# Generation width in a reverse-biased p⁺n junction

The generation width $W_g$ is the part of the depletion layer in which the electron density $n$ and the hole density $p$ both lie below the intrinsic density $n_i$. For a trap at the intrinsic level of a p⁺n junction it is

$$W_g=\sqrt{\frac{2\varepsilon}{qN_D}}\left(\sqrt{\phi_n+V_R}-\sqrt{\phi_n}\right),\qquad \phi_n=\frac{kT}{q}\ln\frac{N_D}{n_i}.$$

This page derives the formula, compares $W_g$ with the depletion width $W$, and works out how the trap's generation rate is distributed around the zone.

## Premises and conventions

1. The junction is abrupt and one-dimensional. The n side has uniform donor density $N_D>n_i$, and the p⁺ side has uniform acceptor density $N_A>n_i$. All dopants are ionised.
2. The junction is one-sided: the p⁺ side takes up none of the voltage and none of the depletion width. This is the limit $N_D/N_A\to0$ at fixed built-in voltage.
3. The depletion approximation holds: the space charge on the n side is $qN_D$ up to a sharp edge and zero beyond it. Carrier densities inside the layer are then evaluated from the resulting potential.
4. Both bands follow Boltzmann statistics.
5. The electron quasi-Fermi level $F_n$ and the hole quasi-Fermi level $F_p$ are flat across the depletion layer.
6. Generation runs through one kind of trap, whose level lies at the intrinsic level $E_i$. Such a trap is called midgap here. The electron and hole lifetimes are equal, $\tau_n=\tau_p=\tau$.

The elementary charge is $q>0$, the permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, and $V_T=kT/q$ is the thermal voltage. The reverse bias $V_R\ge0$ is counted positive, with the n side at the higher electrostatic potential. We also write $v=V_R/V_T$.

The coordinate $s$ starts at the depletion edge on the n side and increases towards the metallurgical junction, which lies at $s=W$. The band bending $\psi(s)$ is a voltage, zero at $s=0$ and positive when the bands bend upwards:

$$E_i(s)=E_i(0)+q\psi(s).$$

## Step 1: The potential

The electrostatic potential is $-\psi$ up to a constant, because electron energy rises where the potential falls. Poisson's equation with charge density $qN_D$ therefore reads

$$\frac{d^2\psi}{ds^2}=\frac{qN_D}{\varepsilon}.$$

At the depletion edge the field vanishes, so $\psi'(0)=0$, and $\psi(0)=0$ by definition. Integrating once gives the field magnitude

$$\mathcal E(s)=\frac{d\psi}{ds}=\frac{qN_D}{\varepsilon}s,$$

and integrating again gives

$$\psi(s)=\frac{qN_D}{2\varepsilon}s^2.$$

Since $\psi$ increases with $s$, each value of the band bending belongs to one position:

$$s(\psi)=K\sqrt{\psi},\qquad K=\sqrt{\frac{2\varepsilon}{qN_D}}.$$

## Step 2: The depletion width

In the neutral n region $n=N_D$. Boltzmann statistics, $n=n_i\exp[(F_n-E_i)/kT]$, then place the intrinsic level below $F_n$ by

$$F_n-E_i(0)=q\phi_n,\qquad \phi_n=V_T\ln\frac{N_D}{n_i}.$$

In the neutral p⁺ region $p=N_A$, and $p=n_i\exp[(E_i-F_p)/kT]$ places the intrinsic level above $F_p$ by $q\phi_p$, with $\phi_p=V_T\ln(N_A/n_i)$.

At zero bias $F_n=F_p$, so the total band bending is the built-in voltage

$$V_{bi}=\phi_n+\phi_p.$$

Reverse bias lowers the electron energies on the n side by $qV_R$ relative to the p side. Hence

$$F_p-F_n=qV_R,$$

and the total bending becomes $V_{bi}+V_R$. By premise 2 all of it falls on the n side, so $\psi(W)=V_{bi}+V_R$ and

$$W=K\sqrt{V_{bi}+V_R}.$$

## Step 3: The carrier densities

Insert $E_i(s)=F_n-q\phi_n+q\psi$ into the Boltzmann expression for electrons:

$$n=n_i\exp\!\left(\frac{\phi_n-\psi}{V_T}\right).$$

For holes, use $F_p=F_n+qV_R$ as well:

$$p=n_i\exp\!\left(\frac{\psi-\phi_n-V_R}{V_T}\right).$$

The first expression gives $n=N_D$ at $\psi=0$. The second gives $p=N_A$ at $\psi=V_{bi}+V_R$. Their product does not depend on position:

$$np=n_i^2e^{-v}.$$

For $V_R>0$ the product lies below $n_i^2$, so there is net generation throughout the layer. Its rate still depends on position, as the next step shows.

## Step 4: The generation rate

For a trap at $E_i$ with equal lifetimes, the Shockley–Read–Hall law gives the net generation rate

$$G=\frac{n_i^2-np}{\tau(n+p+2n_i)}.$$

To combine the two carrier densities, measure the band bending from the middle of the interval between $\phi_n$ and $\phi_n+V_R$:

$$y=\frac{\psi-\phi_n-V_R/2}{V_T}.$$

Then $n/n_i=e^{-v/2}e^{-y}$ and $p/n_i=e^{-v/2}e^{y}$, whose sum is $2e^{-v/2}\cosh y$. The rate becomes

$$G=G_0\,r(y),\qquad G_0=\frac{n_i}{2\tau}\left(1-e^{-v}\right),\qquad r(y)=\frac{1}{1+e^{-v/2}\cosh y}.$$

The prefactor $G_0$ is uniform. The relative rate $r$ lies below 1, peaks at $y=0$, where $n=p$, and falls with increasing $|y|$.

## Step 5: The edges of the generation zone

The condition $n<n_i$ requires a negative exponent in the electron density, hence $\psi>\phi_n$. The condition $p<n_i$ likewise requires $\psi<\phi_n+V_R$. Both hold in the interval

$$\phi_n<\psi<\phi_n+V_R.$$

The zone therefore spans a voltage equal to the applied reverse bias. The built-in voltage adds nothing to that span.

The positions of its edges follow from $s=K\sqrt\psi$:

$$s_1=K\sqrt{\phi_n},\qquad s_2=K\sqrt{\phi_n+V_R}.$$

At $s_1$ the intrinsic level crosses $F_n$; at $s_2$ it crosses $F_p$. Because $\phi_p>0$, we have $\phi_n+V_R<V_{bi}+V_R$, so $s_2<W$ and the whole zone fits inside the depletion layer. Subtracting the positions gives the result:

$$\boxed{W_g=s_2-s_1=\sqrt{\frac{2\varepsilon}{qN_D}}\left(\sqrt{\phi_n+V_R}-\sqrt{\phi_n}\right)}$$

The field provides a check. It is linear in $s$, so its average over the zone is $[\mathcal E(s_1)+\mathcal E(s_2)]/2$. Multiplying by the width must return the voltage across the zone:

$$\frac{qN_D}{2\varepsilon}(s_1+s_2)(s_2-s_1)=\frac{qN_D}{2\varepsilon}\left(s_2^2-s_1^2\right)=V_R.$$

## Step 6: What the zone edges mean for the rate

The edges of the zone lie at $y=\pm v/2$. There

$$e^{-v/2}\cosh\frac v2=\frac{1+e^{-v}}{2},\qquad r\!\left(\pm\frac v2\right)=\frac{2}{3+e^{-v}}.$$

For $v>0$ this value exceeds 1/2. Since $r$ falls with $|y|$, the rate stays above $G_0/2$ everywhere inside the zone.

Outside the zone, write $|y|=v/2+\delta$ with $\delta>0$. Keeping the larger exponential in the hyperbolic cosine gives $e^{-v/2}\cosh y>e^{\delta}/2$, and therefore

$$r<\frac{2}{2+e^{\delta}}<2e^{-\delta}.$$

The rate outside is thus bounded by an exponential that falls by a factor $e$ for each $V_T$ of band bending beyond an edge. The zone marks where generation is strong, while its edges are not points where generation stops.

To include the tails, define the rate-weighted width

$$W_{\rm eff}=\int_0^W r\,ds.$$

The generation current density of the layer is then

$$J=q\int_0^W G\,ds=qG_0W_{\rm eff}.$$

Replacing $r$ by 1 inside the zone and by 0 outside gives the sharp-edge estimate $J_g=qG_0W_g$. Replacing $r$ by 1 throughout the depletion layer gives $J_W=qG_0W$. The bounds on $r$ imply

$$\frac{W_g}{2}<W_{\rm eff}<W\qquad(V_R>0).$$

## Step 7: Low and high reverse bias

**Zero bias.** At $V_R=0$ the two edges coincide and $W_g=0$, whereas $W=K\sqrt{V_{bi}}$ remains finite. To find the initial growth, multiply and divide the bracket in $W_g$ by the sum of its roots:

$$W_g=\frac{KV_R}{\sqrt{\phi_n+V_R}+\sqrt{\phi_n}}\;\longrightarrow\;\frac{KV_R}{2\sqrt{\phi_n}}=\frac{V_R}{\mathcal E(s_1)}\qquad(V_R\ll\phi_n).$$

The width starts out linear in the bias. The rate-weighted width does not vanish at zero bias, because $r>0$ there. The integrated current $J$ vanishes through the factor $1-e^{-v}$ in $G_0$. As $V_R\to0$ the ratio $J_g/J=W_g/W_{\rm eff}$ therefore tends to zero, and the sharp-edge estimate falls below the integrated current.

**High bias.** The part of the depletion layer outside the zone has the width

$$W-W_g=K\left(\sqrt{V_{bi}+V_R}-\sqrt{\phi_n+V_R}+\sqrt{\phi_n}\right).$$

It consists of two layers. The one next to the neutral n region has the fixed width $s_1=K\sqrt{\phi_n}$. The one next to the junction has the width

$$W-s_2=\frac{K\phi_p}{\sqrt{V_{bi}+V_R}+\sqrt{\phi_n+V_R}},$$

where $V_{bi}-\phi_n=\phi_p$ has been used. Its denominator grows with $V_R$, so this layer shrinks towards zero. Hence $W-W_g$ decreases from $W$ at zero bias to the constant

$$\lim_{V_R\to\infty}(W-W_g)=K\sqrt{\phi_n}=s_1.$$

The difference stays finite while $W$ grows without bound, so $W_g/W\to1$ within the premises.

## Step 8: A finite acceptor density

The formula for $W_g$ survives a finite $N_A$ under one condition. Let $x_n$ and $x_p$ be the depletion widths on the two sides. Charge neutrality requires $N_Dx_n=N_Ax_p$, and each side takes up a voltage proportional to its doping times its width squared. The n side therefore receives the fraction

$$\frac{N_Dx_n^2}{N_Dx_n^2+N_Ax_p^2}=\frac{N_A}{N_A+N_D}$$

of the total bending. On that side $\psi(s)$ keeps the form of Step 1. The edge $\psi=\phi_n+V_R$ lies there if

$$\phi_p\ge\left(V_{bi}+V_R\right)\frac{N_D}{N_A+N_D}.$$

Under this condition both edges lie on the n side, and $W_g$ is unchanged.

## Illustration: an HgCdTe photodiode model

Consider a p⁺n photodiode in the dark at 77 K and a reverse bias of 50 mV. The model of the HgCdTe layer uses these assumed parameters:

- donor density $N_D=$ 10¹⁵ cm⁻³ and acceptor density $N_A=$ 10¹⁷ cm⁻³
- intrinsic density $n_i=$ 10⁹ cm⁻³
- relative permittivity $\varepsilon_r=$ 17
- lifetime $\tau=$ 10⁻⁶ s

The widths and currents below belong to this model.

**Voltages.** The thermal voltage is $V_T=$ 6.64 mV, so $v=$ 7.54. The doping gives $\phi_n=$ 91.7 mV and $\phi_p=$ 122 mV, hence $V_{bi}=$ 214 mV. The right-hand side of the condition in Step 8 is 2.61 mV. This is smaller than $\phi_p$, so both edges of the zone lie on the n side.

**Widths.** The one-sided formulas give:

| Quantity | Expression | Value (nm) |
|---|---|---|
| Edge where $n=n_i$ | $s_1$ | 415 |
| Edge where $p=n_i$ | $s_2$ | 516 |
| Depletion width | $W$ | 704 |
| Generation width | $W_g=s_2-s_1$ | 101 |
| Depleted width outside the zone | $W-W_g$ | 603 |
| Rate-weighted width | $W_{\rm eff}$ | 120 |

The generation zone occupies a fraction 0.143 of the depletion width. Integrating the full rate numerically gives $W_{\rm eff}/W_g=$ 1.19; the excess over 1 shows that the tails outside the zone outweigh the reduction of $r$ inside it.

The relative generation rate $r=G/G_0$ is plotted against the position $s$, from the depletion edge on the n side to the metallurgical junction, for the model parameters above at 77 K and a reverse bias of 50 mV. It peaks between $s_1$ and $s_2$, has dropped to 0.667 at both edges, and continues outside them in tails that leave most of the depletion layer with little generation.

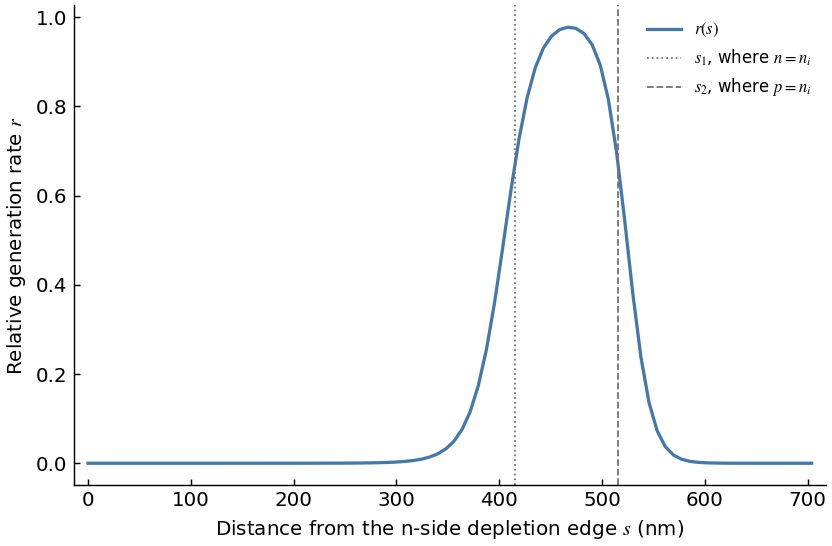

**Currents.** The sharp-edge estimate is $J_g=$ 8.08 × 10⁻¹⁰ A/cm², and the integrated rate gives $J=$ 9.64 × 10⁻¹⁰ A/cm². Assigning the rate $G_0$ to the whole depletion layer would give $J_W=$ 5.64 × 10⁻⁹ A/cm², which is 5.85 times the integrated current of the same model.